\section*{How fast does a deep elastic pad flatten a wavy film?}

\textbf{Premises and conventions.} A film surface carries straight ridges of wavelength $\lambda$ and wavenumber $k=2\pi/\lambda$. Its height, counted positive towards the pad, is
\begin{equation}
h(x,t)=\bar h(t)+a(t)\cos kx ,\qquad a\ge 0 .
\label{eq:height}
\end{equation}
The amplitude $a$ is half the peak-to-valley height. The pad is a homogeneous, isotropic, linearly elastic half-space with a smooth, flat free surface, Young's modulus $E$ and Poisson ratio $\nu$. It deforms in plane strain and quasi-statically. Film and wafer are rigid, slopes are small ($ka\ll1$), and the contact has neither friction nor adhesion. The coordinate $z$ points into the pad, with $z=0$ at its surface. Tensile stress is positive, and contact pressure $p$ is positive in compression. The plane-strain modulus is
\begin{equation}
E^*=\frac{E}{1-\nu^2}.
\label{eq:estar}
\end{equation}

Cover each solution until you have written down your prediction.

\subsection*{Problem 1. Stress beneath a wave of pressure}

A pressure $p_1\cos kx$ acts on the pad surface. Find the normal stresses inside the pad.

\emph{Predict first:} which length sets the depth of the disturbance?

\textbf{Solution.} Derive the stresses from an Airy function $\phi$:
\begin{equation}
\sigma_{zz}=\frac{\partial^2\phi}{\partial x^2},\qquad
\sigma_{xx}=\frac{\partial^2\phi}{\partial z^2},\qquad
\sigma_{xz}=-\frac{\partial^2\phi}{\partial x\,\partial z}.
\end{equation}
These satisfy equilibrium without body forces. Compatibility requires $\nabla^4\phi=0$. With $\phi=f(z)\cos kx$ this becomes
\begin{equation}
f''''-2k^2f''+k^4f=0 .
\end{equation}
The solutions that decay with depth are $f=(A+Bz)e^{-kz}$. The surface has no shear stress, so $f'(0)=B-kA=0$. The normal load gives $\sigma_{zz}(x,0)=-k^2A\cos kx=-p_1\cos kx$. Hence $A=p_1/k^2$, $B=p_1/k$, and
\begin{align}
\sigma_{zz}&=-p_1(1+kz)e^{-kz}\cos kx, \label{eq:szz}\\
\sigma_{xx}&=-p_1(1-kz)e^{-kz}\cos kx. \label{eq:sxx}
\end{align}
The depth scale is $1/k=\lambda/2\pi$. The wavelength alone sets it, because the half-space has no thickness of its own.

\subsection*{Problem 2. The stiffness of the pad surface}

Find the normal surface displacement $u_z(x,0)$ produced by this pressure.

\emph{Predict first:} for the same pressure amplitude, does a longer wave dent the pad more or less?

\textbf{Solution.} Hooke's law in plane strain reads
\begin{equation}
\varepsilon_{zz}=\frac{1+\nu}{E}\left[(1-\nu)\sigma_{zz}-\nu\sigma_{xx}\right].
\end{equation}
Inserting (\ref{eq:szz}) and (\ref{eq:sxx}) gives
\begin{equation}
\varepsilon_{zz}=-\frac{(1+\nu)p_1}{E}\,(1-2\nu+kz)\,e^{-kz}\cos kx .
\end{equation}
The wavy displacement vanishes far below the surface, so
\begin{equation}
u_z(x,0)=-\int_0^\infty\varepsilon_{zz}\,dz
=\frac{(1+\nu)p_1}{E}\left[\frac{1-2\nu}{k}+\frac1k\right]\cos kx .
\end{equation}
The bracket equals $2(1-\nu)/k$. With (\ref{eq:estar}),
\begin{equation}
u_z(x,0)=\frac{2p_1}{E^*k}\cos kx=\frac{\lambda p_1}{\pi E^*}\cos kx .
\label{eq:compliance}
\end{equation}
A longer wave dents the pad more, in proportion to $\lambda$. Read backwards, a prescribed displacement amplitude calls for a pressure amplitude proportional to $1/\lambda$.

\subsection*{Problem 3. When does the pad touch everywhere?}

The film is pressed on the pad with mean pressure $P_0>0$. Find the pressure in full contact and the largest amplitude that permits full contact.

\emph{Predict first:} where would the contact open?

\textbf{Solution.} The mean pressure moves the pad surface uniformly and adds no waviness. In full contact the wavy displacement must equal $a\cos kx$. Equation (\ref{eq:compliance}) then fixes $p_1=\pi E^*a/\lambda$, so
\begin{equation}
p(x)=P_0+\frac{\pi E^*a}{\lambda}\cos kx .
\label{eq:pressure}
\end{equation}
The lowest pressure lies at the troughs, where $\cos kx=-1$. Without adhesion it cannot be negative:
\begin{equation}
P_0-\frac{\pi E^*a}{\lambda}\ge0
\quad\Longleftrightarrow\quad
a\le a_c,\qquad a_c=\frac{P_0\lambda}{\pi E^*}.
\label{eq:limit}
\end{equation}
When this holds, the gap is zero and the pressure is nonnegative everywhere, so all contact conditions are met. Above $a_c$ the full-contact solution would demand tension at the troughs, and contact opens there.

\subsection*{Problem 4. From pressure to decay rate}

The local removal rate follows Preston's law, $K_pVp$, with uniform Preston coefficient $K_p$ and sliding speed $V$. The initial amplitude satisfies (\ref{eq:limit}). Find $a(t)$.

\emph{Predict first:} will doubling $P_0$ halve the decay time?

\textbf{Solution.} Removal lowers the height, so
\begin{equation}
\frac{\partial h}{\partial t}=-K_pVp .
\end{equation}
Insert (\ref{eq:height}) and (\ref{eq:pressure}), then compare the constant terms and the coefficients of $\cos kx$:
\begin{equation}
\frac{d\bar h}{dt}=-K_pVP_0,\qquad
\frac{da}{dt}=-\frac{\pi K_pVE^*}{\lambda}\,a .
\label{eq:modes}
\end{equation}
The second equation integrates to
\begin{equation}
a(t)=a(0)\,e^{-t/\tau},\qquad
\tau=\frac{\lambda}{\pi K_pVE^*}.
\label{eq:tau}
\end{equation}
The amplitude falls, so at constant $P_0$ a contact that starts full stays full, and (\ref{eq:tau}) holds throughout. The pressure $P_0$ has dropped out: it speeds up crests and troughs equally. Doubling it leaves $\tau$ unchanged and doubles the limit $a_c$.

\subsection*{Problem 5. What does flattening cost, and how far does it reach?}

(a) Express the amplitude through the mean thickness $H$ removed at constant $P_0$. (b) Find the wavelength whose amplitude falls by a factor $e$ in a polishing time $t$.

\emph{Predict first:} does faster sliding save film?

\textbf{Solution.} (a) The first equation of (\ref{eq:modes}) gives $H=K_pVP_0t$. Therefore
\begin{equation}
\frac t\tau=\frac{\pi E^*H}{P_0\lambda}=\frac{H}{a_c},\qquad
a=a(0)\,e^{-H/a_c}.
\label{eq:cost}
\end{equation}
Each reduction by a factor $e$ costs a mean thickness $a_c$. Speed and Preston coefficient cancel, so faster sliding saves time but no film. A reduction from $a_i$ to $a_f$ costs
\begin{equation}
H=a_c\ln\frac{a_i}{a_f}\ \ge\ a_i\ln\frac{a_i}{a_f},
\label{eq:mincost}
\end{equation}
because full contact at the start requires $a_c\ge a_i$. Equality holds at the pressure $P_0=\pi E^*a_i/\lambda$, where the troughs just touch at the start.

(b) Setting $\tau=t$ in (\ref{eq:tau}) defines a planarisation length
\begin{equation}
\lambda_t=\pi K_pVE^*t,\qquad \frac{a(t)}{a(0)}=e^{-\lambda_t/\lambda}.
\label{eq:length}
\end{equation}
Compare surfaces that each carry one wavelength and start in full contact. Those with $\lambda<\lambda_t$ lose more than a factor $e$ in amplitude, and those with $\lambda>\lambda_t$ lose less.

\subsection*{Problem 6. A wavy spin-on dielectric}

A model spin-on dielectric film on a flat substrate has a mean thickness of 1200 nm. Its surface waviness has a wavelength of 5 mm and a peak-to-valley height of 300 nm, to be reduced to 30 nm. The mean pressure is 20 kPa and the sliding speed 1 m/s.

The model pad has an assumed Young's modulus of 100 MPa, an assumed Poisson ratio of 0.3 and an assumed depth of 25 mm. The assumed Preston coefficient is 100 nm of removal per metre of sliding and per MPa. Find the decay time, the polishing time and the film that remains.

\emph{Predict first:} which test must come before any use of $\tau$?

\textbf{Solution.} \emph{Step 1: test the premises.} The amplitudes are half the peak-to-valley heights: $a_i=150$ nm and $a_f=15$ nm. The largest initial slope, $ka_i$, is below one thousandth. At the assumed pad depth, the factor $(1+kz)e^{-kz}$ in (\ref{eq:szz}) is below one millionth, and the pad is treated as a half-space.

Equation (\ref{eq:estar}) gives $E^*=110$ MPa. The contact limit (\ref{eq:limit}) is
\begin{equation}
a_c=\frac{P_0\lambda}{\pi E^*}=290\ \text{nm}.
\end{equation}
Since $a_i<a_c$, contact is full from the start. The initial pressure is 30.4 kPa at the crests and 9.64 kPa at the troughs.

\emph{Pause:} would the same amplitude also pass the test at a shorter wavelength? Solving (\ref{eq:limit}) for $\lambda$ gives a lower bound of $\pi E^*a_i/P_0=2.59$ mm. Below it, this amplitude opens the contact.

\emph{Step 2: find the decay time.} Equation (\ref{eq:tau}) gives
\begin{equation}
\tau=\frac{\lambda}{\pi K_pVE^*}=145\ \text{s}.
\end{equation}

\emph{Pause:} suppose the initial rate of amplitude loss, $a_i/\tau$, were kept up. Would the estimated polishing time be too short or too long?

\emph{Step 3: find the polishing time.} The constant-rate estimate is $\tau(1-a_f/a_i)=130$ s. It is too short, because the pressure difference between crest and trough shrinks with the amplitude. The exponential law gives
\begin{equation}
t=\tau\ln\frac{a_i}{a_f}=333\ \text{s}.
\end{equation}

\emph{Step 4: check the film budget.} The mean removal is
\begin{equation}
H=K_pVP_0t=667\ \text{nm},
\end{equation}
which leaves a mean thickness of 533 nm. The thinnest places, at the troughs, keep 518 nm. The film is therefore not polished through, as the use of one uniform $K_p$ requires.

\emph{Last prediction:} can a lower pressure save film without lengthening the polish? By (\ref{eq:mincost}), the lowest constant pressure with full contact from the start is 10.4 kPa. It reduces the mean removal to 345 nm, while $\tau$ and the polishing time stay the same.

Crests and troughs draw together equally fast at both pressures, but the lower pressure leaves the thicker film. The curves give the local film thickness against polishing time for $P_0=20$ kPa and for the lowest pressure, 10.4 kPa, with the wavelength held at 5 mm, the sliding speed at 1 m/s, and the pad and Preston coefficient unchanged. At the vertical line, $t=333$ s, the peak-to-valley height has reached 30 nm in both cases.

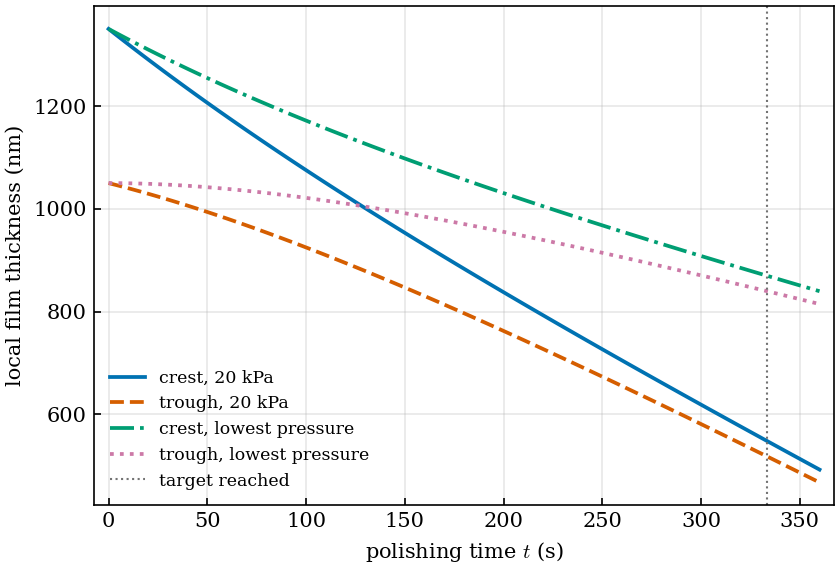

\textbf{Result.} For this model pad and film, the waviness decays as $e^{-t/\tau}$ with $\tau=145$ s, and the target is reached after 333 s. The planarisation length (\ref{eq:length}) for that time is 11.5 mm.